DECIMATING THE ISING CHAIN: NOTES IN THE MARGIN

The model and the claim

A ferromagnetic monatomic cobalt chain along a platinum step edge is modelled as a row of N moments sᵢ = ±1 with energy E = −J Σ sᵢsᵢ₊₁, J > 0, and no field. Write K = J/(k_B T), t = tanh K, Z = Σ exp(K Σ sᵢsᵢ₊₁), and φ = lim (ln Z)/N for N → ∞. Lengths are counted in spacings of the chain at hand. Summing out every second moment gives a chain of the same form, with coupling K′:

(a) tanh K′ = tanh²K, or K′ = ½ ln cosh(2·K)
(b) φ(K) = ¼ ln(4 cosh(2·K)) + ½ φ(K′)
(c) for K ≥ 0 the fixed points are K = 0 and K = ∞
(d) φ = ln(2 cosh K) and, for K > 0, ξ = −1/ln tanh K

FIRST DERIVATION: SUM, ITERATE, TELESCOPE

Note 1. Why one new coupling is enough.
Close the chain into a ring with N even and N/2 ≥ 3. A moment s between neighbours a and b enters through the factor exp[Ks(a + b)] alone. Its sum over s = ±1 is 2 cosh[K(a + b)], which equals 2 cosh(2·K) for a = b and 2 for a = −b. Two values need two constants, so set the sum equal to A exp(K′ab):

A e^(K′) = 2 cosh(2·K)
A e^(−K′) = 2

Division gives e^(2·K′) = cosh(2·K). Multiplication gives A = 2√(cosh(2·K)). Then

tanh K′ = (cosh(2·K) − 1)/(cosh(2·K) + 1) = 2 sinh²K/(2 cosh²K) = tanh²K,

which is (a).

Note 2. Where the factor ½ comes from.
N/2 moments are summed, and each leaves a factor A:

Z_N(K) = A^(N/2) Z_(N/2)(K′).

Let φ_N = (ln Z_N)/N and g(K) = ½ ln A = ¼ ln(4 cosh(2·K)). Dividing ln Z_N by N gives φ_N(K) = g(K) + ½ φ_(N/2)(K′). The ½ appears because the new chain has half as many moments.

Note 3. Why the limit exists.
Let K₀ = K and let Kₙ be the coupling after n decimations. For N = 2ⁿM with M ≥ 3 fixed,

φ_N(K) = Σ 2^(−j) g(Kⱼ) + 2^(−n) φ_M(Kₙ), with j from 0 to n − 1.

A ring of M moments has 2^M states, each with a weight between e^(−MK) and e^(MK). Hence |φ_M(K) − ln 2| ≤ K. Since tanh²K ≤ tanh K, the couplings Kₙ do not exceed K, and the last term vanishes as n → ∞. The terms g(Kⱼ) are bounded too, so the series converges to a φ that does not depend on M. Splitting off its first term gives (b).

Note 4. How the series is summed without a guess.
Put c = cosh(2·K) = e^(2·K′). Then

cosh K′ = ½(√c + 1/√c) = (c + 1)/(2√c) = cosh²K/√c.

Solve for √c and insert it in g = ½ ln(2√c):

g(K) = ½ ln(2 cosh²K/cosh K′) = ln(2 cosh K) − ½ ln(2 cosh K′).

Each term of the series is now a difference. The first n terms add up to ln(2 cosh K) − 2^(−n) ln(2 cosh Kₙ), and the limit is φ = ln(2 cosh K).

Note 5. Why (b) alone does not fix φ.
By (a), ln tanh K′ = 2 ln tanh K. For K > 0 one may therefore add C ln tanh K to φ, with any constant C, and (b) still holds. The added term diverges at K → 0, whereas Note 3 bounds φ there. That bound sets C = 0.

Note 6. Fixed points and flow.
In terms of t the map is t → t². Its fixed points in 0 ≤ t ≤ 1 are t = 0 and t = 1, that is K = 0 and K = ∞, which is (c). For 0 < t < 1 the n-th value is t^(2ⁿ), which tends to 0. The flow thus leaves K = ∞ and ends at K = 0. Writing out the hyperbolic cosine gives

K′ = K − ½ ln 2 + ½ ln(1 + e^(−4·K)),

so at large K each decimation lowers the coupling by an amount that tends to ½ ln 2.

K′ after one decimation is plotted against K, together with the line K′ = K and the large-K form K′ = K − ½ ln 2. The decimation curve meets the line K′ = K at K = 0 and lies below it at every K > 0 shown, so each step moves the coupling towards zero. As K grows, the curve approaches the large-K form, and its distance from the line K′ = K settles at ½ ln 2.

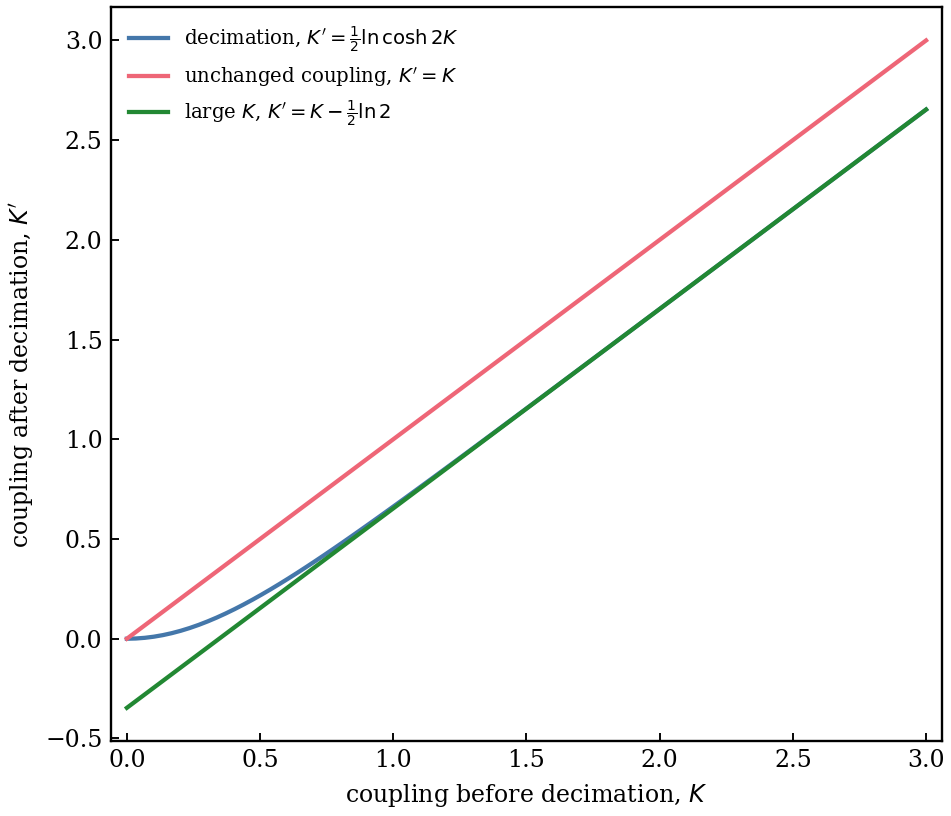

Note 7. What fixes the prefactor of ξ.
Let G(r; K) be the mean of sᵢsᵢ₊ᵣ. Decimation leaves the joint statistics of the surviving moments unchanged, so G(2r; K) = G(r; K′). If G decays as e^(−r/ξ), then ξ(K′) = ½ ξ(K). This is satisfied by −C/ln tanh K for every C > 0, so one correlation must be known separately.

On the ring, G(1; K) = dφ_N/dK. Each φ_N is convex in K, because its second derivative is a variance divided by N. Convex functions that converge to a differentiable function have converging derivatives, so in the limit G(1; K) = d ln(2 cosh K)/dK = tanh K. Repeated decimation then gives

G(2ⁿ; K) = G(1; Kₙ) = tanh Kₙ = t^(2ⁿ).

Comparison with e^(−r/ξ) at r = 2ⁿ yields ξ = −1/ln t, which completes (d).

SECOND DERIVATION: INDEPENDENT BONDS

Note 8. Change the variables before summing anything.
Take an open chain and define τᵢ = sᵢsᵢ₊₁ for its N − 1 bonds. The first moment s₁ and the τᵢ determine every moment, and each choice of them is allowed. The weight is the product of the factors exp(Kτᵢ), hence

Z = 2(2 cosh K)^(N−1), and φ = ln(2 cosh K).

The bonds are statistically independent. Each has probability e^(Kτ)/(2 cosh K) = ½(1 + τt) and therefore mean t.

Note 9. Decimation is multiplication of neighbouring bonds.
Let N be odd and keep s₁, s₃, s₅ and so on. The bonds between kept moments are s₁s₃ = τ₁τ₂, s₃s₅ = τ₃τ₄ and so on. They share no factor, so they are independent, each with mean t². A variable with values ±1 is fully described by its mean, so each new bond η has probability ½(1 + ηt²). This is the bond law of an Ising chain with tanh K′ = t². Moreover,

e^(2·K′) = (1 + t²)/(1 − t²) = cosh(2·K),

and (a) follows in both forms. The fixed points are the solutions of t = t² in 0 ≤ t ≤ 1, which is (c).

Note 10. The constant in (b) is what the new chain fails to carry.
Two old bonds contribute (2 cosh K)² to Z, and one new bond contributes 2 cosh K′. Their ratio is

B = 2 cosh²K/cosh K′ = 2 cosh²K √(1 − t⁴) = 2√(cosh⁴K − sinh⁴K) = 2√(cosh(2·K)).

With φ = ln(2 cosh K) this reads φ(K) = ½ ln B + ½ φ(K′), which is (b).

Note 11. Correlations at every distance.
The product sᵢsᵢ₊ᵣ equals τᵢτᵢ₊₁…τᵢ₊ᵣ₋₁, which has r independent factors. Its mean is tʳ = e^(−r/ξ) with ξ = −1/ln t. The exponential decay is a result here, for every r.

NUMBERS FOR THE MODEL CHAIN

Note 12. A flow one can follow.
Take an assumed coupling J = 10 meV at T = 45 K. Then K = 2.58, ξ = 86.9 spacings and φ = 2.5845, so the free energy per moment, −k_B T φ, is −10.02 meV. These values belong to the model. Below, ξₙ is counted in spacings of the n-th chain, and Sₙ is the sum of the first n terms of the series in Note 3.

n = 0: Kₙ = 2.58, ξₙ = 86.9, Sₙ = 0
n = 2: Kₙ = 1.89, ξₙ = 21.7, Sₙ = 2.1074
n = 4: Kₙ = 1.19, ξₙ = 5.43, Sₙ = 2.5044
n = 6: Kₙ = 0.521, ξₙ = 1.36, Sₙ = 2.5717
n = 8: Kₙ = 0.0525, ξₙ = 0.339, Sₙ = 2.5818

The seventh decimation is the first to bring ξₙ below one spacing. The part of φ still missing after eight decimations is 2^(−8) ln(2 cosh K₈) = 0.00271.

WHAT EACH ROUTE ASSUMES

Both routes assume thermal equilibrium, classical moments with two values, equal couplings between nearest neighbours alone, K ≥ 0 and zero field.

The first route also assumes a ring whose size is 2ⁿM with M ≥ 3 fixed. Zero field enters in Note 1, where a = b = +1 and a = b = −1 give the same sum. The value of φ rests on the bound in Note 3. The value of ξ rests on the convexity argument and on the premise that G decays exponentially, since this route gives G at the distances 2ⁿ.

The second route assumes open ends. On a ring the product of all τᵢ equals 1, and this constraint would destroy the independence of the bonds. Zero field enters in Note 8, where the weight depends on the bonds and not on s₁. Neither convexity nor a premise about the decay of G is needed.

The two boundary conditions give the same φ. Closing an open chain multiplies each weight by a factor between e^(−K) and e^K, so ln Z changes by at most K, and this change divided by N vanishes as N → ∞.